# Energy parameters from moments of the partial density of states

**Student:** In the linearised augmented-plane-wave method, the radial function of angular momentum $l$ inside an atomic sphere is replaced by a combination of the solution at one energy $E_l$ and its energy derivative, matched in value and slope at the sphere radius $S$. For a half-filled $d$ band I would put $E_l$ in the middle of the band. Why should another choice be better?

**Lecturer:** Because the error grows with a power of $e-E_l$, where $e$ is the energy of the state, and the band energy is a sum over the occupied states. We need the powers, for which three sites suffice, and the best $E_l$ for each power, for which two levels suffice. Our premises are a non-relativistic one-electron Hamiltonian, a fixed potential that is spherical inside the sphere, and zero temperature.

## A sphere with three sites

**Lecturer:** Let $R(r)$ be the radial function and $P=rR$, so that $P(0)=0$. Keep $P$ at the three points $r=h,2h,3h$, with $S=3h$. Finite differences turn the kinetic energy into an on-site term $2t$ and a hopping $-t$, where $t=\hbar^2/(2mh^2)$ and $m$ is the electron mass. Assume that the potential, centrifugal term included, has the same value on sites 1 and 2, and take that value as the zero of energy. Then

$$H=\begin{pmatrix}2t&-t&0\\-t&2t&-t\\0&-t&v_3\end{pmatrix}.$$

The entry $v_3$ stands for the rest of the crystal: each Bloch state imposes its own boundary condition and has its own $v_3$. The first two rows of the eigenvalue problem are the radial equation. With $z=2-e/t$ and $P_1=1$ they give

$$u(z)=\begin{pmatrix}P_1\\P_2\\P_3\end{pmatrix}=\begin{pmatrix}1\\z\\z^2-1\end{pmatrix},$$

and the third row holds if $v_3=e+tz/(z^2-1)$. For $z>1$ all components are positive, so by the Perron–Frobenius theorem $u$ is the ground state of that $H$.

**Student:** Two sites would be smaller. Why three?

**Lecturer:** With two sites the solution is $(1,z)$, which is linear in the energy, so linearising it makes no error. Value and slope use up two sites, and a third is needed to carry the error.

## Bottom, centre and top

**Student:** I see a family of states, but no band. Where does it begin and end?

**Lecturer:** That is read from the logarithmic derivative $D=SR'(S)/R(S)=SP'(S)/P(S)-1$, where a prime means $d/dr$. Take $P_3$ as the value and $(P_3-P_2)/h$ as the slope. Then

$$D=2-\frac{3z}{z^2-1},\qquad \frac{dD}{dz}=\frac{3(z^2+1)}{(z^2-1)^2}>0,$$

so $D$ falls as the energy rises. For the edges we adopt the Wigner–Seitz conditions as a premise. The bonding state at the bottom has zero slope at $S$, which means $D=0$. The antibonding state at the top has a node there, which makes $D$ infinite.

For the centre, continue the solution outside the sphere at zero kinetic energy:

$$R=c_+\left(\frac rS\right)^{l}+c_-\left(\frac rS\right)^{-l-1},\qquad \frac{c_+}{c_-}=\frac{D+l+1}{l-D}.$$

Tails centred on neighbouring atoms are regular at our origin, so they enter through the term in $r^l$. That term vanishes at $D=-l-1$, and this condition defines the band centre.

For $l=2$, the condition $D=0$ gives $z=2$, the condition $D=-3$ gives $5z^2-3z-5=0$, and $D\to-\infty$ gives $z\to1$. The energies of bottom, centre and top are therefore

$$e_B=0,\qquad e_C=\frac{17-\sqrt{109}}{10}\,t,\qquad e_T=t.$$

The band width is $W=t$.

**Student:** Then your centre is not in the middle. It lies at the fraction 0.656 of the width.

**Lecturer:** Yes. The centre is defined by a boundary condition, and the monotonic fall of $D$ places it between the edges without placing it halfway. All three marks are properties of the sphere. They contain neither the number of states at each energy nor the filling, and we shall need both to fix $E_l$.

## The error of linearising

**Lecturer:** Put $y=2-E_l/W$. The two basis functions are $u(y)$ and $du/dy=(0,1,2y)^T$. The combination $\tilde u=A\,u(y)+B\,du/dy$ has the value and slope of $u(z)$ if it agrees with it on sites 2 and 3:

$$Ay+B=z,\qquad A(y^2-1)+2By=z^2-1.$$

The determinant is $1+y^2$, which is positive. Eliminating $B$ gives $A=1-\eta$, and so

$$\tilde u=\begin{pmatrix}1-\eta\\z\\z^2-1\end{pmatrix},\qquad \eta=\frac{(z-y)^2}{1+y^2}=\frac{(e-E_l)^2}{W^2(1+y^2)}.$$

No expansion was made. The whole error sits on site 1. With $M=u^Tu=z^4-z^2+2$, its relative size is

$$\epsilon=\frac{|\tilde u-u|}{|u|}=K_2\left(\frac{e-E_l}{W}\right)^2,\qquad K_2=\frac{1}{(1+y^2)\sqrt M}.$$

Now take the expectation value of $H-e$ in $\tilde u$. Since $(H-e)u=0$, the terms linear in the error vanish, and what remains is $\eta^2(H_{11}-e)=\eta^2Wz$. Dividing by $\tilde u^T\tilde u$ gives the energy error

$$\delta e=WK_4\left(\frac{e-E_l}{W}\right)^4,\qquad K_4=\frac{z}{(1+y^2)^2\,(M-2\eta+\eta^2)}.$$

**Student:** I have two objections. An eigenvalue comes from diagonalising in the basis, whereas you have evaluated one matched function. And the powers 2 and 4 could be accidents of three sites.

**Lecturer:** By the Rayleigh–Ritz principle, the lowest eigenvalue in our two-function basis lies between $e$ and $e+\delta e$. So $\delta e$ bounds the eigenvalue error from above, and I take it as the measure of the energy error.

For the continuous radial equation, Taylor's theorem leaves a remainder of second order in $e-E_l$ after the terms in $P$ and $\dot P=\partial P/\partial e$. Restoring value and slope changes the two coefficients at that same order, provided the matching determinant is not zero. Green's identity gives that determinant as

$$\left[P\dot P'-P'\dot P\right]_{r=S}=-\frac{2m}{\hbar^2}\int_0^S P^2\,dr\neq0.$$

The error function is thus of second order, and it vanishes together with its slope at $S$. The terms linear in it drop out of the energy as before, so the energy error is of fourth order. A spherical potential does not mix different $l$. At leading order each channel therefore contributes in proportion to the charge $q_l$ that the normalised state has in that channel inside the sphere.

## Two criteria

**Lecturer:** Collect those charges in the partial density of states,

$$n_l(e)=\sum_k q_{lk}\,\delta(e-e_k),$$

where $k$ runs over the states, both spins included, and the sum is normalised per atom. I now add one premise: the prefactors $K_2$ and $K_4$ are treated as constants over the occupied part of the band. The charge-weighted sum of $\epsilon$ and the band-energy error, which is the sum of $\delta e$, are then proportional to $F_2$ and $F_4$, where

$$F_p(E_l)=\int_{\rm occ}n_l(e)\,(e-E_l)^p\,de.$$

**Student:** But your own $K_2$ and $K_4$ depend on both energies.

**Lecturer:** They do, and we shall use the closed form of $K_4$ to measure what the premise costs. First minimise. Define the occupied charge, the centre of gravity and the central moments by

$$N=\int_{\rm occ}n_l\,de,\qquad \bar e=\frac1N\int_{\rm occ}n_l\,e\,de,\qquad \mu_j=\frac1N\int_{\rm occ}n_l\,(e-\bar e)^j\,de.$$

Assume $\mu_2>0$, so that the charge is spread over more than one energy. With $\Delta=E_l-\bar e$ and $\mu_1=0$, the binomial theorem gives

$$F_2=N(\mu_2+\Delta^2),\qquad F_4=N(\mu_4-4\mu_3\Delta+6\mu_2\Delta^2+\Delta^4).$$

The minimum of $F_2$ is at the centre of gravity, $E_l^{(2)}=\bar e$. For $F_4$ we have $dF_4/dE_l=-4F_3$, so at its minimum $E_l^{(4)}$ the third moment about the energy parameter vanishes:

$$\int_{\rm occ}n_l(e)\,\bigl(e-E_l^{(4)}\bigr)^3\,de=0\quad\Longleftrightarrow\quad \Delta^3+3\mu_2\Delta-\mu_3=0.$$

The second derivative of $F_4$ is $12F_2>0$, so there is one real root and it is the minimum.

**Student:** So $F_2$ is the least-squares fit to the wave functions, and $F_4$ the best fit to the energies?

**Lecturer:** The first half is wrong. The error norm $\epsilon$ is already quadratic in $e-E_l$, so $F_2$ sums the norm itself. A least-squares fit sums $\epsilon^2$, which is quartic, and leads to $F_4$ just as the energy does.

## Two levels

**Student:** What is the smallest spectrum for which the two answers differ?

**Lecturer:** One level gives zero error when $E_l$ sits on it, under either criterion. So take two levels $e_1<e_2$ with charges $w_1$ and $w_2$. The two conditions become $w_1(E_l-e_1)=w_2(e_2-E_l)$ and $w_1(E_l-e_1)^3=w_2(e_2-E_l)^3$. Taking the cube root of the second makes it linear, and

$$E_l^{(2)}=\frac{w_1e_1+w_2e_2}{w_1+w_2},\qquad E_l^{(4)}=\frac{w_1^{1/3}e_1+w_2^{1/3}e_2}{w_1^{1/3}+w_2^{1/3}}.$$

They agree for equal charges. For unequal charges the cube roots even out the weights, and $E_l^{(4)}$ is displaced from the centre of gravity towards the level with less charge.

**Student:** A band has a continuum of levels. Two of them cannot tell me where its optimum is.

**Lecturer:** They can, because the two conditions contain no moment beyond the third. Put the levels at $\bar e-a$ and $\bar e+b$, with $a,b>0$, and give them the charges $Nb/(a+b)$ and $Na/(a+b)$. Their total charge is $N$, their centre of gravity is $\bar e$, and

$$\mu_2=ab,\qquad \mu_3=ab\,(b-a).$$

For any $\mu_2>0$ and any $\mu_3$ these equations have the positive solution

$$a,\,b=\sqrt{\mu_2+\left(\frac{\mu_3}{2\mu_2}\right)^2}\mp\frac{\mu_3}{2\mu_2},$$

with the upper sign for $a$. Every occupied spectrum with $\mu_2>0$ thus has a two-level partner with the same $F_2$, and with the same $F_4$ up to an additive constant. Inserting the partner into the cube-root formula gives

$$E_l^{(4)}-\bar e=(ab)^{1/3}\left(b^{1/3}-a^{1/3}\right).$$

Call the right side $\Delta$ and cube it. You get $\Delta^3=ab(b-a)-3ab\,\Delta$, which is the general cubic. The two-level formula therefore solves the general problem. It also shows that the displacement has the sign of $\mu_3$, and that the two criteria coincide if and only if $\mu_3=0$.

## A rectangular half-filled d band

**Student:** Then show me how much I lose with the middle of the band.

**Lecturer:** As a model for molybdenum, take a rectangular $d$ band holding five electrons in ten states, with an assumed width of 10 eV. The numbers that follow belong to this model and are not measured properties of the metal. Each three-site state lies wholly in the sphere, so $q_2=1$, and we distribute the values of $v_3$ so that $n_2=10/W$ between $0$ and $W$.

The occupied range is $0\le e\le L$, with $L=W/2$, and

$$\bar e=\frac L2,\qquad \mu_2=\frac{L^2}{12},\qquad \mu_3=0,\qquad \mu_4=\frac{L^4}{80}.$$

The partner has $a=b=L/\sqrt{12}$, which means two equally charged levels at 1.06 eV and 3.94 eV. Both criteria give

$$E_l^{(2)}=E_l^{(4)}=\frac W4,$$

or 2.50 eV above the bottom. The partner's fourth moment is $a^4$, which is $5/9$ of the band's, so it reproduces the position of the minimum of $F_4$ but not its height. For the band itself,

$$\frac{F_2}{F_2^{\min}}=1+12\frac{\Delta^2}{L^2},\qquad \frac{F_4}{F_4^{\min}}=1+40\frac{\Delta^2}{L^2}+80\frac{\Delta^4}{L^4}.$$

To turn $F_4$ into an energy, freeze $K_4$ at $z=y=z_0=7/4$, the centre of gravity, where its value $K_0$ is 0.0128. The frozen band-energy error per atom is $K_0F_4/W^3$. The full error is $\int_0^L n_2\,\delta e\,de$, integrated numerically with the unfrozen $K_4$.

| Position of $E_l$ | $E_l$ (eV) | $D$ | $F_2/F_2^{\min}$ | $F_4/F_4^{\min}$ | Frozen error (meV) | Full error (meV) |
|---|---|---|---|---|---|---|
| Bottom | 0 | $0$ | 4 | 16 | 7.97 | 6.98 |
| Centre of gravity | 2.50 | $-6/11$ | 1 | 1 | 0.498 | 0.529 |
| Middle, Fermi level | 5 | $-8/5$ | 4 | 16 | 7.97 | 9.75 |
| Centre | 6.56 | $-3$ | 8.91 | 62.1 | 30.9 | 53.5 |
| Top | 10 | $-\infty$ | 28 | 496 | 247 | 947 |

Your choice multiplies the summed wave-function error by 4 and the band-energy error by 16 when the prefactors are frozen. With the full $K_4$ the second factor is 18.4. The centre $D=-3$ is worse than the middle, since it lies farther above the occupied states. The optimum has $D=-6/11$, between the marks for bottom and centre.

The band-energy error per atom is plotted on a logarithmic scale as $E_l$ moves from the bottom to the top of the half-filled rectangular band, with $W$ fixed at 10 eV. The frozen error is symmetric about the centre of gravity at 2.50 eV, and the full error has its minimum only slightly higher in energy. Both rise steeply on either side, and the frozen prefactor underestimates the error more and more as $E_l$ moves up through the empty half of the band.

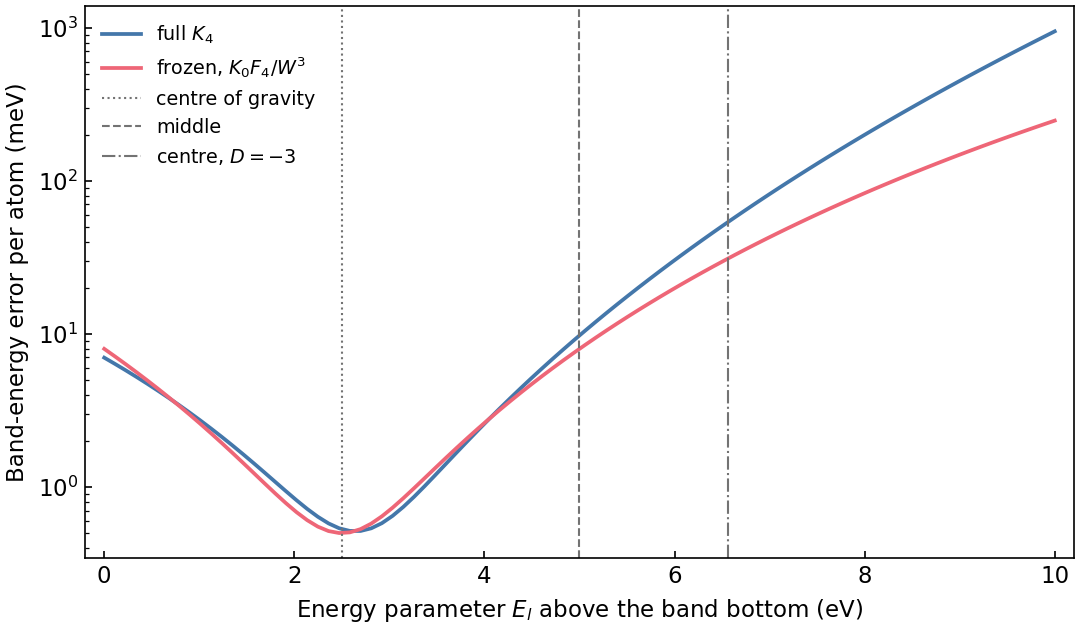

**Student:** The rectangle hides the difference between your two criteria, though. Its third moment vanishes by symmetry.

**Lecturer:** Then keep the occupied range and the charge, but let $n_2$ rise in proportion to $e$. Integration gives

$$\bar e=\frac{2L}{3},\qquad \mu_2=\frac{L^2}{18},\qquad \mu_3=-\frac{L^3}{135},\qquad \mu_4=\frac{L^4}{135},$$

and the partner has

$$a=\frac{3\sqrt6+2}{30}\,L,\qquad b=\frac{3\sqrt6-2}{30}\,L.$$

Its levels lie at 1.78 eV and 4.22 eV and carry 1.82 and 3.18 electrons. The centre of gravity is at 3.33 eV, whereas the third moment vanishes at 3.11 eV. The fourth power moves the parameter down, towards the thin tail of the distribution, and the move lowers $F_4$ by 8.8 per cent.

## The cost of freezing the prefactor

**Student:** You still owe me the premise. If $K_4$ varies, the vanishing third moment is no longer the condition for the minimum.

**Lecturer:** Correct, and we can derive the shift. Return to a flat occupied range of width $L$, and write $\xi=e-\bar e$. About $e=E_l=\bar e$,

$$K_4=K_0\,(1+\alpha\xi+\beta\Delta+\dots).$$

Because $\eta$ is of second order in $e-E_l$, it does not contribute to the first derivatives. With $dz/de=dy/dE_l=-1/W$ they are

$$W\alpha=\frac{4z_0^3-2z_0}{M(z_0)}-\frac1{z_0},\qquad W\beta=\frac{4z_0}{1+z_0^2},$$

which come to 1.59 and 1.72. Now average $K_4(\xi-\Delta)^4$ over the range, in which the odd moments of $\xi$ vanish. Counting $\Delta$ as of order $L^2$, the terms through order $L^6$ that depend on $\Delta$ are

$$K_0\left[6\mu_2\Delta^2-(4\alpha-\beta)\,\mu_4\Delta\right].$$

Their minimum lies at

$$\Delta=\frac{(4\alpha-\beta)\,\mu_4}{12\mu_2}=\frac{(4\alpha-\beta)\,L^2}{80},$$

which confirms the counting. For our half-filled band this formula gives 0.14 eV. Minimising the full error numerically gives a shift of 0.14 eV, to an energy parameter of 2.64 eV. The error there is 0.512 meV per atom, against 0.529 meV at the centre of gravity.

**Student:** So the moment conditions give the minima of $F_2$ and $F_4$ for any occupied spectrum, and the step from $F_4$ to the band-energy error is where the constant prefactor enters.

**Lecturer:** Yes. For a flat occupied range in the three-site model, the shift that this step leaves out, measured against the occupied width, is $\Delta/L=(4\alpha-\beta)L/80$ at leading order, so it tends to zero as the occupied range narrows about a fixed centre of gravity. For the half-filled rectangular band, the moment condition gives a band-energy error 3.2 per cent above the smallest attainable one, while the middle of the band gives 19.0 times that smallest error.